# B matrix and degrees of freedom of periodic internal coordinates

## Conventions

A structure has $N$ atoms per cell and is periodic in $d=1$, 2 or 3 directions. The columns $\mathbf h_1,\mathbf h_2,\mathbf h_3$ of the invertible matrix $h$ are its $d$ lattice vectors, followed by $3-d$ auxiliary vectors. The image of atom $a$ in cell $\mathbf m$, called a *site*, lies at

$$\mathbf r_{a\mathbf m}=h(\mathbf x_a+\mathbf m).\tag{1}$$

Here $\mathbf x_a$ holds the fractional coordinates, and $\mathbf m$ has integer components that are zero along auxiliary directions. Vectors are columns, and repeated indices imply no sum.

A strain $\varepsilon$ acts as $h\to(1+\varepsilon)h$ at fixed $\mathbf x_a$. Derivatives are taken at the current geometry, $\varepsilon=0$. A symmetric strain has the Voigt components

$$(e_1,\dots,e_6)=(\varepsilon_{xx},\varepsilon_{yy},\varepsilon_{zz},2\varepsilon_{yz},2\varepsilon_{xz},2\varepsilon_{xy}).$$

A *primitive* $q$ is a function of finitely many site positions that is differentiable at the current geometry and unchanged by rigid translations and rotations. Primitives that differ by a lattice translation count as one. The *s-vector* $\mathbf s_{a\mathbf m}=\partial q/\partial\mathbf r_{a\mathbf m}$ treats every site as independent and is zero for sites that do not enter $q$.

## Problem 1. The s-vectors and their sum rules

(a) Find the s-vectors of a distance and of an angle. (b) Derive two sum rules that hold for any primitive.

**Solution.** (a) Let $\mathbf b=\mathbf r_1-\mathbf r_0$ have length $\ell$ and direction $\mathbf n$. Then $\delta\ell=\mathbf n\cdot\delta\mathbf b$, so $\mathbf s_1=\mathbf n$ and $\mathbf s_0=-\mathbf n$.

For an angle $\theta$ at site 0 with arms $\mathbf b_k=\mathbf r_k-\mathbf r_0=\ell_k\mathbf n_k$, $k=1,2$, start from $\cos\theta=\mathbf n_1\cdot\mathbf n_2$. Moving site 1 changes $\mathbf n_1$ by $(1-\mathbf n_1\mathbf n_1^T)\,\delta\mathbf r_1/\ell_1$. With $\delta\cos\theta=-\sin\theta\,\delta\theta$ and $0<\theta<\pi$,

$$\mathbf s_1=\frac{\cos\theta\,\mathbf n_1-\mathbf n_2}{\ell_1\sin\theta},\qquad \mathbf s_2=\frac{\cos\theta\,\mathbf n_2-\mathbf n_1}{\ell_2\sin\theta},\qquad \mathbf s_0=-\mathbf s_1-\mathbf s_2.\tag{2}$$

(b) An infinitesimal rigid motion displaces each site by $\mathbf c+\boldsymbol\omega\times\mathbf r_{a\mathbf m}$. It changes $q$ by $\mathbf c\cdot\sum\mathbf s_{a\mathbf m}+\boldsymbol\omega\cdot\sum\mathbf r_{a\mathbf m}\times\mathbf s_{a\mathbf m}$. This vanishes for all $\mathbf c$ and $\boldsymbol\omega$, hence

$$\sum_{a,\mathbf m}\mathbf s_{a\mathbf m}=0,\qquad \sum_{a,\mathbf m}\mathbf r_{a\mathbf m}\times\mathbf s_{a\mathbf m}=0.\tag{3}$$

## Problem 2. One row of the B matrix

(a) Differentiate a primitive that spans several cells with respect to $\mathbf x_a$ and to a general, not necessarily symmetric, $\varepsilon$. (b) Show that the strain derivative is independent of the origin and symmetric. (c) Treat the distance between an atom and its own image.

**Solution.** (a) Equation (1) gives $\delta\mathbf r_{a\mathbf m}=h\,\delta\mathbf x_a+\varepsilon\,\mathbf r_{a\mathbf m}$ to first order. The first term is common to all images of an atom, and the second depends on where the image lies. Insert this into $\delta q=\sum\mathbf s_{a\mathbf m}\cdot\delta\mathbf r_{a\mathbf m}$ and collect coefficients:

$$\boxed{\frac{\partial q}{\partial\mathbf x_a}=h^T\sum_{\mathbf m}\mathbf s_{a\mathbf m},\qquad \frac{\partial q}{\partial\varepsilon_{ij}}=W_{ij}=\sum_{a,\mathbf m}(\mathbf s_{a\mathbf m})_i\,(\mathbf r_{a\mathbf m})_j}\tag{4}$$

The positions in $W$ are those of the participating sites, with their cell offsets $h\mathbf m$ included.

(b) Adding a constant $\mathbf c$ to all positions changes $W$ by $(\sum\mathbf s_{a\mathbf m})\,\mathbf c^T$, which is zero by the first rule in (3). The same argument shows that a lattice translation of the primitive leaves its derivatives unchanged. The three differences $W_{ij}-W_{ji}$ are, up to sign, the components of $\sum\mathbf r_{a\mathbf m}\times\mathbf s_{a\mathbf m}$, so the second rule gives $W=W^T$.

The antisymmetric part of $\varepsilon$ therefore drops out of $\delta q$, and six strain variables suffice. A shear pair contributes $W_{yz}\varepsilon_{yz}+W_{zy}\varepsilon_{zy}=W_{yz}e_4$. With the $3N+6$ variables $y=(\mathbf x_1,\dots,\mathbf x_N,e_1,\dots,e_6)$, define $B$ by $\delta q=B\,\delta y$, where $q$ now lists all chosen primitives. Each row consists of the $N$ vectors $\partial q/\partial\mathbf x_a$ followed by $(W_{xx},W_{yy},W_{zz},W_{yz},W_{xz},W_{xy})$.

(c) The two s-vectors $\pm\mathbf n$ belong to the same atom and cancel in $\partial q/\partial\mathbf x_a$. The strain part is $W=\mathbf n\,(\mathbf r_1-\mathbf r_0)^T=\ell\,\mathbf n\mathbf n^T$. This primitive responds to the cell and is independent of the fractional coordinates.

## Problem 3. The rank of a complete set

The structure is fixed by the $3N+3d$ numbers $z=(\mathbf r_1,\dots,\mathbf r_N,\mathbf h_1,\dots,\mathbf h_d)$, where $\mathbf r_a=\mathbf r_{a\mathbf 0}$. Call a set of primitives *complete* if every $\delta z$ with $\delta q=0$ is a rigid motion.

(a) Show that $B$ has the same rank as $\partial q/\partial z$. (b) Find this rank for a complete set. (c) Show that a complete set exists if the sites do not all lie in one plane.

**Solution.** (a) The variations are related by $\delta\mathbf h_k=\varepsilon\mathbf h_k$ and $\delta\mathbf r_a=h\,\delta\mathbf x_a+\varepsilon\mathbf r_a$. Any $\delta z$ can be reached: choose a general $\varepsilon$ that produces the $d$ vectors $\delta\mathbf h_k$, then solve for each $\delta\mathbf x_a$. Removing the antisymmetric part of $\varepsilon$ leaves $\delta q$ unchanged by Problem 2. The two matrices thus have the same range and the same rank.

(b) The rigid motions are

$$\delta\mathbf r_a=\mathbf c+\boldsymbol\omega\times\mathbf r_a,\qquad \delta\mathbf h_k=\boldsymbol\omega\times\mathbf h_k.$$

They span six dimensions unless some nonzero pair $(\mathbf c,\boldsymbol\omega)$ gives $\delta z=0$. For $d\ge2$, such an $\boldsymbol\omega$ would be parallel to two independent lattice vectors, so $\boldsymbol\omega=0$ and then $\mathbf c=0$.

For $d=1$, $\boldsymbol\omega$ may be parallel to $\mathbf h_1$, but it must also satisfy $\boldsymbol\omega\times(\mathbf r_a-\mathbf r_b)=0$ for all pairs of atoms. A nonzero solution exists when all sites lie on one straight line. Such a straight chain has five independent rigid motions and $3N-2$ internal degrees of freedom, and it is excluded from here on.

In all other cases the kernel of $\partial q/\partial z$ for a complete set has dimension six. The rank–nullity theorem gives

$$\boxed{\operatorname{rank}B=3N+3d-6}\tag{5}$$

This is $3N-3$ for a chain that is not straight, $3N$ for a layer and $3N+3$ for a crystal. An incomplete set has a larger kernel and a smaller rank, so (5) also serves as a test of completeness.

(c) Choose four sites that are not coplanar, and take the six distances between them. Add the distances from these four to every other site in the following list: the $N$ atoms of cell $\mathbf 0$, and the $d$ images of the first atom shifted by $\mathbf h_k$.

Suppose that all these distances are stationary. The three tetrahedron edges leaving one corner are independent, so their changes can be written as $\delta\mathbf b=M\mathbf b$ with one matrix $M$. The six lengths fix all scalar products of these edges, which requires $M+M^T=0$. The tetrahedron therefore moves rigidly. Subtract this rigid motion from the whole structure. The displacement of each remaining listed site is then perpendicular to its four connecting vectors, which span space, so it vanishes. Hence $\delta z=0$ after the subtraction, and the set is complete.

## Problem 4. Forces and stress through one pseudoinverse

Let the energy per cell $E(z)$ be differentiable and unchanged by rigid motions. The force $\mathbf F_a=-\partial E/\partial\mathbf r_a$ refers to moving all images of atom $a$ together at fixed lattice. The stress is defined by $V\sigma_{ij}=\partial E/\partial\varepsilon_{ij}$ with $V=|\det h|$, so tension is positive. Multiply every angle by a fixed length, so that all primitives are lengths and have a common Euclidean norm.

For a complete set, find the internal gradient $\gamma$ of smallest norm that satisfies $\delta E=\gamma\cdot\delta q$ for every $\delta y$.

**Solution.** Rotational invariance makes $\sigma$ symmetric, as it did $W$. The gradient with respect to $y$ is

$$g=\left(-h^T\mathbf F_1,\dots,-h^T\mathbf F_N,\;V\sigma_{xx},V\sigma_{yy},V\sigma_{zz},V\sigma_{yz},V\sigma_{xz},V\sigma_{xy}\right).$$

Since $\delta E=g\cdot\delta y$ and $\delta q=B\,\delta y$, the requirement is $B^T\gamma=g$. With (4), and with $p$ labelling the primitives, it reads

$$\mathbf F_a=-\sum_p\gamma_p\sum_{\mathbf m}\mathbf s^{(p)}_{a\mathbf m},\qquad V\sigma=\sum_p\gamma_pW^{(p)}.\tag{6}$$

The same numbers $\gamma_p$ must reproduce both the forces and the stress.

A solution exists if $g$ lies in the range of $B^T$, which is the orthogonal complement of the kernel of $B$. For a complete set, every $\delta y$ in that kernel moves the structure rigidly or not at all. It gives $g\cdot\delta y=0$, so the condition holds.

Two solutions differ by a vector in the kernel of $B^T$, called a *redundancy*. The solution of smallest norm is orthogonal to all redundancies and so lies in the range of $B$. In terms of the Moore–Penrose pseudoinverse $B^+$ it is

$$\boxed{\gamma=(B^+)^Tg}\tag{7}$$

The same matrix converts an internal step $\Delta q$ into changes of atoms and cell, $\delta y=B^+\Delta q$. To first order this realises $BB^+\Delta q$, the orthogonal projection of the step onto the range of $B$. The two descriptions give the same energy change, because $g\cdot B^+\Delta q=\gamma\cdot\Delta q$.

An invertible change of variables $\delta y=S\,\delta y'$ replaces $B$ by $BS$ and $g$ by $S^Tg$. The equation $S^TB^T\gamma=S^Tg$ has the same solutions as before. Thus $\gamma$ is independent of how atomic and strain variables are scaled or combined.

## Problem 5. The B matrix of diamond silicon

Take the ideal diamond structure with cubic edge $L$ and two atoms per cell:

$$\mathbf h_1=\tfrac L2(0,1,1),\qquad \mathbf h_2=\tfrac L2(1,0,1),\qquad \mathbf h_3=\tfrac L2(1,1,0).$$

Atom A lies at the origin and atom A′ at $\tfrac L4(1,1,1)$, and $V=L^3/4$. Use all nearest-neighbour bonds and all angles between bonds that share an atom. Find $\delta q$ for each primitive.

**Solution.** The neighbours of A are A′ in cell $\mathbf 0$ and its images shifted by $-\mathbf h_1$, $-\mathbf h_2$ and $-\mathbf h_3$. The bond vectors are $\mathbf b_k=\tfrac L4\mathbf t_k$, with length $\ell=\sqrt3L/4$ and

$$\mathbf t_1=(1,1,1),\quad \mathbf t_2=(1,-1,-1),\quad \mathbf t_3=(-1,1,-1),\quad \mathbf t_4=(-1,-1,1).$$

These obey $\sum_k\mathbf t_k=0$ and $\sum_k\mathbf t_k\mathbf t_k^T=4\cdot1$. There are four bonds and six angles at each atom, so $B$ has 16 rows and 12 columns. The arms at A′ are $-\mathbf b_k$ for any values of $h$ and $\mathbf x_a$. Each angle at A′ therefore equals its partner at A, and their rows coincide.

Replace the six fractional variables by a common translation, whose three columns vanish by (3), and the scaled relative displacement $\mathbf v$. Collect the strains into a dilation $D$ and a shear vector $\boldsymbol\eta$:

$$\mathbf v=\frac4L\,h\,(\delta\mathbf x_{A'}-\delta\mathbf x_A),\qquad D=e_1+e_2+e_3,\qquad \boldsymbol\eta=(e_4,e_5,e_6).$$

Then $\delta\mathbf b_k=(\ell/\sqrt3)(\mathbf v+\varepsilon\mathbf t_k)$. In each $\mathbf t_k$ the product of two components equals the third, which gives $\mathbf t_k\cdot\varepsilon\mathbf t_k=D+\mathbf t_k\cdot\boldsymbol\eta$. Projecting on the bond direction $\mathbf n_k=\mathbf t_k/\sqrt3$ yields the bond rows:

$$\delta\ell_k=\frac\ell3\left[D+\mathbf t_k\cdot(\boldsymbol\eta+\mathbf v)\right].\tag{8}$$

For the angles use $w_{kl}=\ell\,\theta_{kl}$, with the factor $\ell$ held fixed. Since $\cos\theta=-1/3$ and $\sin\theta=2\sqrt2/3$, equation (2) gives $\mathbf s_k=-(\mathbf n_k+3\mathbf n_l)/(2\sqrt2\,\ell)$. Both end sites are images of A′, so their s-vectors add in the coefficient of $\mathbf v$, as (4) requires:

$$\delta w_{kl}=-\frac{\ell}{6\sqrt2}\left[4(\mathbf t_k+\mathbf t_l)\cdot\mathbf v+\mathbf t_k\cdot\varepsilon\mathbf t_k+\mathbf t_l\cdot\varepsilon\mathbf t_l+6\,\mathbf t_k\cdot\varepsilon\mathbf t_l\right].$$

Each sum $\mathbf t_k+\mathbf t_l$ is $\pm2$ times the unit vector of a Cartesian axis $i$. Label the angle by this axis and sign: the pairs $(1,2)$, $(3,4)$, $(1,3)$, $(2,4)$, $(1,4)$, $(2,3)$ become $x+$, $x-$, $y+$, $y-$, $z+$, $z-$. The two middle terms in the bracket add up to $2D\pm2\eta_i$. Expanding $(\mathbf t_k+\mathbf t_l)\cdot\varepsilon(\mathbf t_k+\mathbf t_l)=4\varepsilon_{ii}$ gives $\mathbf t_k\cdot\varepsilon\mathbf t_l=2\varepsilon_{ii}-D\mp\eta_i$. The angle rows follow:

$$\delta w_{i\pm}=-\sqrt2\,\ell\left(\varepsilon_{ii}-\frac D3\right)\pm\frac{\sqrt2\,\ell}{3}\,(\eta_i-2v_i).\tag{9}$$

## Problem 6. Rank nine

Find the rank of the bond rows, of the angle rows and of the whole matrix. Identify the redundancies.

**Solution.** Square and add (8) and (9), counting each angle twice for the two atoms:

$$\frac{|\delta q|^2}{\ell^2}=\frac49D^2+\frac49|\boldsymbol\eta+\mathbf v|^2+8\sum_i\left(\varepsilon_{ii}-\frac D3\right)^2+\frac89|\boldsymbol\eta-2\mathbf v|^2.\tag{10}$$

The first two terms come from the bonds. They measure $D$ and the three components of $\boldsymbol\eta+\mathbf v$, so the bond rows have rank 4. Five deformations leave all bond lengths stationary: two traceless diagonal strains, and three shears accompanied by $\mathbf v=-\boldsymbol\eta$.

The last two terms come from the angles. They measure the two traceless diagonal strains and $\boldsymbol\eta-2\mathbf v$, so the angle rows have rank 5.

The whole sum vanishes if and only if $\mathbf v=0$ and $\varepsilon=0$. The kernel of $B$ consists of the three common translations, the set is complete, and

$$\operatorname{rank}B=12-3=9.$$

This agrees with (5) for $N=2$ and $d=3$. There are $16-9=7$ redundancies. Six state that partner angles at A and A′ change equally. The seventh, read from (9), states that the changes of the six angles at one atom sum to zero.

## Problem 7. Internal gradient of the silicon cell

(a) Evaluate (7) for a general stress and forces $\mathbf F_{A'}=-\mathbf F_A=\mathbf F$.

(b) Take a model cell with an assumed edge $L=$ 5.4 Å and the elastic constants of silicon, $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018). Work to first order in the load, with $B$ at the ideal geometry. Find $\gamma$ for two loads:

- Load I is the strain $e_1=e_4=$ 0.01, with the other components zero. The atoms are force-free, and the stress follows linear elasticity from a stress-free state.
- Load II is a given force of 0.1 eV/Å on A′ along $x$, with zero stress.

(c) Find the shear stress implied by an internal gradient that is computed from the forces alone.

**Solution.** (a) The vector $\gamma$ lies in the range of $B$. By (8) and (9) it has the form

$$\gamma_k=\alpha+\mathbf t_k\cdot\boldsymbol\beta,\qquad \gamma_{i\pm}=\kappa_i\pm\lambda_i,\qquad \sum_i\kappa_i=0,$$

with equal angle components at both atoms. These are nine free parameters, one for each unit of rank. Summing over all 16 primitives gives

$$\frac{\gamma\cdot\delta q}{\ell}=\frac43\alpha D+\frac43\boldsymbol\beta\cdot(\boldsymbol\eta+\mathbf v)-4\sqrt2\sum_i\kappa_i\varepsilon_{ii}+\frac{4\sqrt2}{3}\boldsymbol\lambda\cdot(\boldsymbol\eta-2\mathbf v).$$

Write $\bar\sigma=\tfrac13\operatorname{tr}\sigma$ and $\boldsymbol\tau=(\sigma_{yz},\sigma_{xz},\sigma_{xy})$. With $L/4=\ell/\sqrt3$ and $V=\ell L^2/\sqrt3$, the energy change is

$$\frac{\delta E}{\ell}=\frac1{\sqrt3}\left[-\mathbf F\cdot\mathbf v+L^2\Big(\bar\sigma D+\sum_i(\sigma_{ii}-\bar\sigma)\varepsilon_{ii}+\boldsymbol\tau\cdot\boldsymbol\eta\Big)\right].$$

Matching the diagonal strains fixes $\alpha$ and $\kappa_i$. Matching $\boldsymbol\eta$ and $\mathbf v$ gives two coupled equations:

$$\boldsymbol\beta+\sqrt2\,\boldsymbol\lambda=\frac{\sqrt3}{4}L^2\boldsymbol\tau,\qquad \boldsymbol\beta-2\sqrt2\,\boldsymbol\lambda=-\frac{\sqrt3}{4}\mathbf F.\tag{11}$$

The solution is

$$\boxed{\alpha=\frac{\sqrt3}{4}L^2\bar\sigma,\quad \kappa_i=-\frac{L^2(\sigma_{ii}-\bar\sigma)}{4\sqrt6},\quad \boldsymbol\beta=\frac{2L^2\boldsymbol\tau-\mathbf F}{4\sqrt3},\quad \boldsymbol\lambda=\frac{L^2\boldsymbol\tau+\mathbf F}{4\sqrt6}}\tag{12}$$

A hydrostatic stress at zero force loads the four bonds equally and gives zero angle components. Force and shear stress both enter $\boldsymbol\beta$, and both enter $\boldsymbol\lambda$.

(b) Load I has $\sigma_{xx}=C_{11}e_1=$ 1.66 GPa, $\sigma_{yy}=\sigma_{zz}=C_{12}e_1=$ 0.639 GPa and $\sigma_{yz}=C_{44}e_4=$ 0.795 GPa. Equation (12) gives the following components for the model cell, whose bond length is $\ell=$ 2.34 Å.

| Primitive | $\gamma$, load I (meV/Å) | $\gamma$, load II (meV/Å) |
|---|---|---|
| bonds 1 and 2 | 118.9 | -14.4 |
| bonds 3 and 4 | 35.3 | 14.4 |
| angle $x+$, each atom | 2.2 | 10.2 |
| angle $x-$, each atom | -27.4 | -10.2 |
| angles $y\pm$, $z\pm$, each atom | 6.3 | 0 |

In load I the bond and angle contributions to the force cancel in (6), while their contributions to $V\sigma$ add up to the applied stress. In load II their contributions to the shear stress cancel, and their contributions to the force add up to $\mathbf F$.

(c) Without the strain columns, the solution of smallest norm is a combination of the three $\mathbf v$ columns. By (8) and (9) it has $\alpha=\kappa_i=0$ and $\boldsymbol\lambda=-2\sqrt2\,\boldsymbol\beta$. The second equation in (11) then gives $\boldsymbol\beta=-\mathbf F/(12\sqrt3)$. Inserting both into the first gives the implied shear stress

$$\boldsymbol\tau_{\text{implied}}=\frac{\mathbf F}{3L^2},$$

whatever the actual stress is. For load II in the model cell this is 0.183 GPa, although the given stress is zero. For load I the forces alone give $\gamma=0$ and miss the whole stress. The pseudoinverse of the full rank-9 matrix, evaluated in (12), reproduces the force and all six stress components for both loads.

The figure compares the full solution (12) with the one from the forces alone, showing the bond part $\beta_x$ and the angle part $\lambda_x$ against the force $F_x$ for $L=$ 5.4 Å and the fixed shear stress $\sigma_{yz}=$ 0.795 GPa of load I. At zero force both parts from the forces alone vanish, while those of the full solution carry the shear stress. The two results for $\beta_x$ and $\lambda_x$ agree only at $F_x=3L^2\sigma_{yz}=$ 0.434 eV/Å, where the implied shear stress happens to equal the actual one.

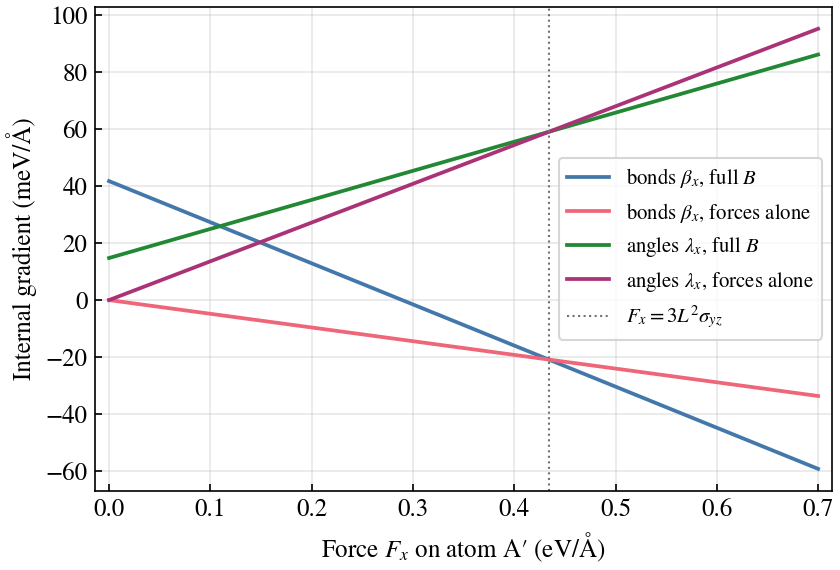

